\section*{Schrage correction for drifting vapour}

\subsection*{Statement}

A plane condensed surface at temperature $T$ faces its own vapour, which fills the half-space $z>0$. The net flux $J$ counts atoms leaving the surface per unit area and time, and it is positive for evaporation. The atomic mass is $m$, Boltzmann's constant is $k$, and the saturation pressure at $T$ is $p_{\mathrm{eq}}$. Two fluxes serve as abbreviations:
\begin{equation}
\Phi=\frac{p}{\sqrt{2\pi mkT}},\qquad
\Phi_{\mathrm{eq}}=\frac{p_{\mathrm{eq}}}{\sqrt{2\pi mkT}} .
\label{eq:phi}
\end{equation}

The premises are these.
\begin{itemize}
\item A fraction $a$ of the arriving atoms condenses, with $0<a\le 1$, whatever their velocity; the rest return to the vapour.
\item The surface emits at a rate set by $T$ alone.
\item The vapour is ideal and monatomic, with number density $n$, temperature $T$ and pressure $p=nkT$. It drifts away from the surface at speed $u\ge 0$ in steady plane flow, so that $J=nu$.
\item The atoms arriving at the surface have the velocity distribution of the half $v_z<0$ of this drifting Maxwellian.
\end{itemize}

To first order in $1-p/p_{\mathrm{eq}}$, the net flux is
\begin{equation}
J=\frac{2a}{2-a}\,\frac{p_{\mathrm{eq}}-p}{\sqrt{2\pi mkT}} .
\label{eq:schrage}
\end{equation}
For free evaporation into vacuum, where no atom returns to the surface, the flux is
\begin{equation}
J_0=a\,\frac{p_{\mathrm{eq}}}{\sqrt{2\pi mkT}} .
\label{eq:free}
\end{equation}
Equation (\ref{eq:free}) does not follow from (\ref{eq:schrage}) by setting $p=0$. Both are limits of one nonlinear balance, which is derived below.

\subsection*{Model source}

The numbers refer to a model source for magnesium contact films at 850 K, with atoms of mass 24.305 amu. Its saturation pressure is assumed to be 80 Pa and its condensation coefficient is assumed to be $a=$ 1. The fluxes below are therefore those of the model. They are quoted as mass fluxes $mJ$.

\subsection*{Wrong attempt: the weak-evaporation law used in vacuum}

\textbf{This calculation is wrong, and so is its answer.} The task is to find the mass flux from the model source into vacuum. The attempt starts from (\ref{eq:schrage}), notes that a vacuum has $p=0$, and writes
\begin{equation}
J_{\mathrm{w}}=\frac{2a}{2-a}\,\Phi_{\mathrm{eq}}
\qquad\mbox{(wrong)} .
\label{eq:wrong}
\end{equation}
With $a=1$ the prefactor is 2. The attempt reports a mass flux of 0.118 kg\,m$^{-2}$\,s$^{-1}$.

\subsection*{Symptom}

The reported flux is larger than the rate at which the surface emits atoms. That rate follows from equilibrium. At $p=p_{\mathrm{eq}}$ and $u=0$, atoms arrive at the rate $\Phi_{\mathrm{eq}}$ and condense at the rate $a\Phi_{\mathrm{eq}}$. Since the net flux is then zero, emission also equals $a\Phi_{\mathrm{eq}}$. By the second premise it keeps this value when the vapour is removed.

The net flux is emission minus condensation, and condensation cannot be negative. Hence
\begin{equation}
J\le a\Phi_{\mathrm{eq}}\le\Phi_{\mathrm{eq}} .
\label{eq:bound}
\end{equation}
The wrong answer breaks the first bound for every $a$ in $0<a\le1$, because $2/(2-a)>1$. It also breaks the second bound, the kinetic maximum, when $a>2/3$.

The same test shows where (\ref{eq:schrage}) must already have failed. Its right-hand side exceeds $a\Phi_{\mathrm{eq}}$ as soon as $p/p_{\mathrm{eq}}<a/2$.

\subsection*{Faulty line}

The faulty line is the substitution $p=0$ that produces (\ref{eq:wrong}). Equation (\ref{eq:schrage}) is the solution of the linearised balance
\begin{equation}
J=a\Phi_{\mathrm{eq}}-a\left(\Phi-\frac{J}{2}\right),
\label{eq:linear}
\end{equation}
in which the bracket stands for the rate of arrival. At $p=0$ the bracket becomes $-J/2$, a negative number of arriving atoms. The balance then credits the surface with an additional outward flux $aJ/2$ that nothing emits. With $J=J_{\mathrm{w}}$ this spurious term is
\begin{equation}
\frac{a}{2}J_{\mathrm{w}}=\frac{a^2}{2-a}\Phi_{\mathrm{eq}}
=J_{\mathrm{w}}-a\Phi_{\mathrm{eq}},
\label{eq:spurious}
\end{equation}
which accounts for the whole excess over the emission rate.

\subsection*{Mended derivation}

\paragraph{Arrival rate.} Let $v_0=\sqrt{2kT/m}$ and $s=u/v_0$. Atoms moving towards the surface at normal speed $v$ have $v_z=-v$, so the drifting Maxwellian gives the arrival rate
\begin{equation}
\frac{n}{\sqrt{\pi}\,v_0}\int_0^\infty
v\,e^{-(v+u)^2/v_0^2}\,dv=\Phi\,\Gamma(s),
\qquad
\Gamma(s)=2\int_0^\infty w\,e^{-(w+s)^2}\,dw .
\label{eq:arrival}
\end{equation}
Here $w=v/v_0$, and the prefactor follows from $nv_0/(2\sqrt{\pi})=\Phi$. The substitution $y=w+s$ gives
\begin{equation}
\Gamma(s)=e^{-s^2}-\sqrt{\pi}\,s\,\mathrm{erfc}(s) .
\label{eq:gamma}
\end{equation}
The integrand in (\ref{eq:arrival}) is positive, and for $s\ge0$ it is at most $w\,e^{-w^2}e^{-s^2}$. Therefore
\begin{equation}
0<\Gamma(s)\le e^{-s^2}\qquad(s\ge0) .
\label{eq:gammabound}
\end{equation}
The drift reduces the arrival rate but never makes it negative.

\paragraph{Balance.} Emission minus condensation equals the flux carried by the drift:
\begin{equation}
J=a\Phi_{\mathrm{eq}}-a\Phi\,\Gamma(s),
\qquad J=nu=2\sqrt{\pi}\,s\,\Phi .
\label{eq:balance}
\end{equation}
Eliminating $J$ and writing $r=p/p_{\mathrm{eq}}=\Phi/\Phi_{\mathrm{eq}}$ gives the solution in terms of $s$:
\begin{equation}
r=\frac{a}{2\sqrt{\pi}\,s+a\Gamma(s)},\qquad
\frac{J}{\Phi_{\mathrm{eq}}}=
\frac{2\sqrt{\pi}\,a\,s}{2\sqrt{\pi}\,s+a\Gamma(s)} .
\label{eq:parametric}
\end{equation}
From (\ref{eq:gamma}), $\Gamma'(s)=-\sqrt{\pi}\,\mathrm{erfc}(s)$. The denominator thus has the derivative $\sqrt{\pi}\,[2-a\,\mathrm{erfc}(s)]$, which is positive for $s\ge0$. The ratio $r$ falls steadily from 1 at $s=0$ towards 0 as $s\to\infty$, so each $r$ with $0<r\le1$ belongs to one value of $s$.

\paragraph{Weak evaporation.} For small $s$,
\begin{equation}
\Gamma(s)=1-\sqrt{\pi}\,s+s^2+O(s^4) .
\label{eq:series}
\end{equation}
The second relation in (\ref{eq:balance}) gives $\sqrt{\pi}\,s\,\Phi=J/2$. To first order the arrival rate is therefore $\Phi-J/2$, and the balance becomes (\ref{eq:linear}). Collecting the terms in $J$,
\begin{equation}
J\left(1-\frac{a}{2}\right)=a(\Phi_{\mathrm{eq}}-\Phi),
\label{eq:collect}
\end{equation}
which is (\ref{eq:schrage}).

\paragraph{Vacuum.} With no returning atoms the condensation term is zero, and the balance leaves $J_0=a\Phi_{\mathrm{eq}}$, which is (\ref{eq:free}). The drifting half-Maxwellian leads to the same value. As $r\to0$, $s\to\infty$ and $\Gamma(s)\to0$ by (\ref{eq:gammabound}), so the second relation in (\ref{eq:parametric}) tends to $a$. The factor $2/(2-a)$ has disappeared because the arrival rate that it corrects has disappeared.

\subsection*{Size of the error}

In vacuum the relative error of the wrong attempt is
\begin{equation}
\frac{J_{\mathrm{w}}-J_0}{J_0}=\frac{a}{2-a} .
\label{eq:error}
\end{equation}
For the model source at 850 K, the correct mass flux into vacuum is 0.0592 kg\,m$^{-2}$\,s$^{-1}$. The wrong attempt gives 0.118 kg\,m$^{-2}$\,s$^{-1}$, an excess of 100 percent.

Near saturation the same prefactor is in its proper place. Let $J_{\mathrm{S}}$ denote the right-hand side of (\ref{eq:schrage}) and $J$ the solution of the nonlinear balance at the same pressure. Equation (\ref{eq:parametric}) gives
\begin{equation}
\frac{J_{\mathrm{S}}}{J}-1=
\frac{a}{2-a}\,\frac{\Gamma(s)-1+\sqrt{\pi}\,s}{\sqrt{\pi}\,s} .
\label{eq:excess}
\end{equation}
Since $\Gamma''(s)=2e^{-s^2}>0$, the curve $\Gamma(s)$ lies above its tangent $1-\sqrt{\pi}\,s$ for $s>0$. The linear law therefore overestimates the flux at every pressure below saturation. To first order in $1-r$, the series (\ref{eq:series}) turns (\ref{eq:excess}) into
\begin{equation}
\frac{J_{\mathrm{S}}}{J}-1\simeq\frac{a^2}{\pi(2-a)^2}\,(1-r) .
\label{eq:smallerror}
\end{equation}
As $s\to\infty$, (\ref{eq:excess}) tends to $a/(2-a)$, the error of the wrong attempt.

The net flux $J/\Phi_{\mathrm{eq}}$ is plotted against $p/p_{\mathrm{eq}}$ for $a=$ 1, from the nonlinear balance and from the linear law. The two curves merge near saturation. Towards vacuum the nonlinear flux levels off at the emission rate, whereas the linear law crosses that rate at $p/p_{\mathrm{eq}}=a/2$ and keeps rising.

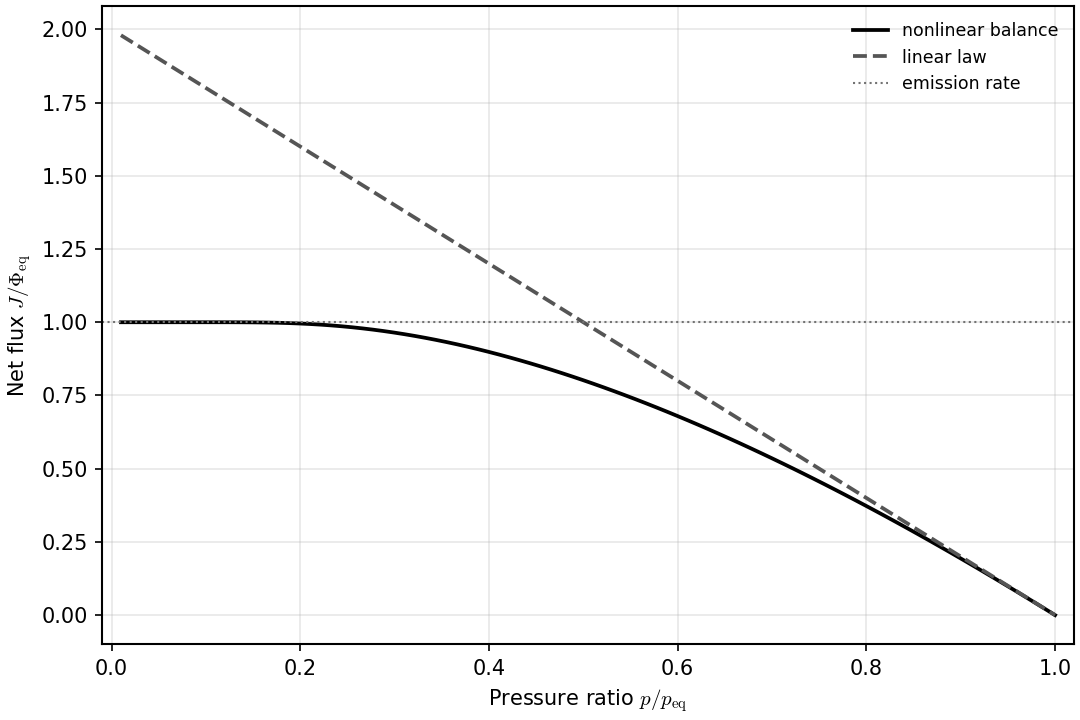

At $p/p_{\mathrm{eq}}=$ 0.98 the linear law gives the model source a mass flux of 0.002367 kg\,m$^{-2}$\,s$^{-1}$, while the nonlinear balance gives 0.002352 kg\,m$^{-2}$\,s$^{-1}$. The table follows the error from there to vacuum, under the same premises and with the same assumed $a$.

\begin{center}
\begin{tabular}{lllll}
$p/p_{\mathrm{eq}}$ & $s$ & $J/\Phi_{\mathrm{eq}}$ & $J_{\mathrm{S}}/\Phi_{\mathrm{eq}}$ & excess (percent)\\
\hline
0.98 & 0.0114 & 0.0397 & 0.0400 & 0.65\\
0.9 & 0.0606 & 0.193 & 0.200 & 3.4\\
0.5 & 0.452 & 0.802 & 1 & 25\\
0 & $\infty$ & 1 & 2 & 100\\
\end{tabular}
\end{center}

\subsection*{Nearly equal temperatures}

Let the vapour have the temperature $T+\Delta T$ while the surface stays at $T$. The arrival rate without drift becomes $p/\sqrt{2\pi mk(T+\Delta T)}$. The drift term remains $J/2$, because $v_0$ and $\Phi$ in (\ref{eq:balance}) both take the vapour temperature. To first order in $\Delta T/T$,
\begin{equation}
J=\frac{2a}{2-a}\,\frac{1}{\sqrt{2\pi mkT}}
\left(p_{\mathrm{eq}}-p+\frac{p\,\Delta T}{2T}\right).
\label{eq:twotemp}
\end{equation}
Temperatures thus count as nearly equal when $|\Delta T|/(2T)$ is small compared with $(p_{\mathrm{eq}}-p)/p$; smallness compared with 1 does not suffice. For the model source at $p/p_{\mathrm{eq}}=$ 0.98, vapour hotter than the surface by 1 K raises the flux by 2.88 percent.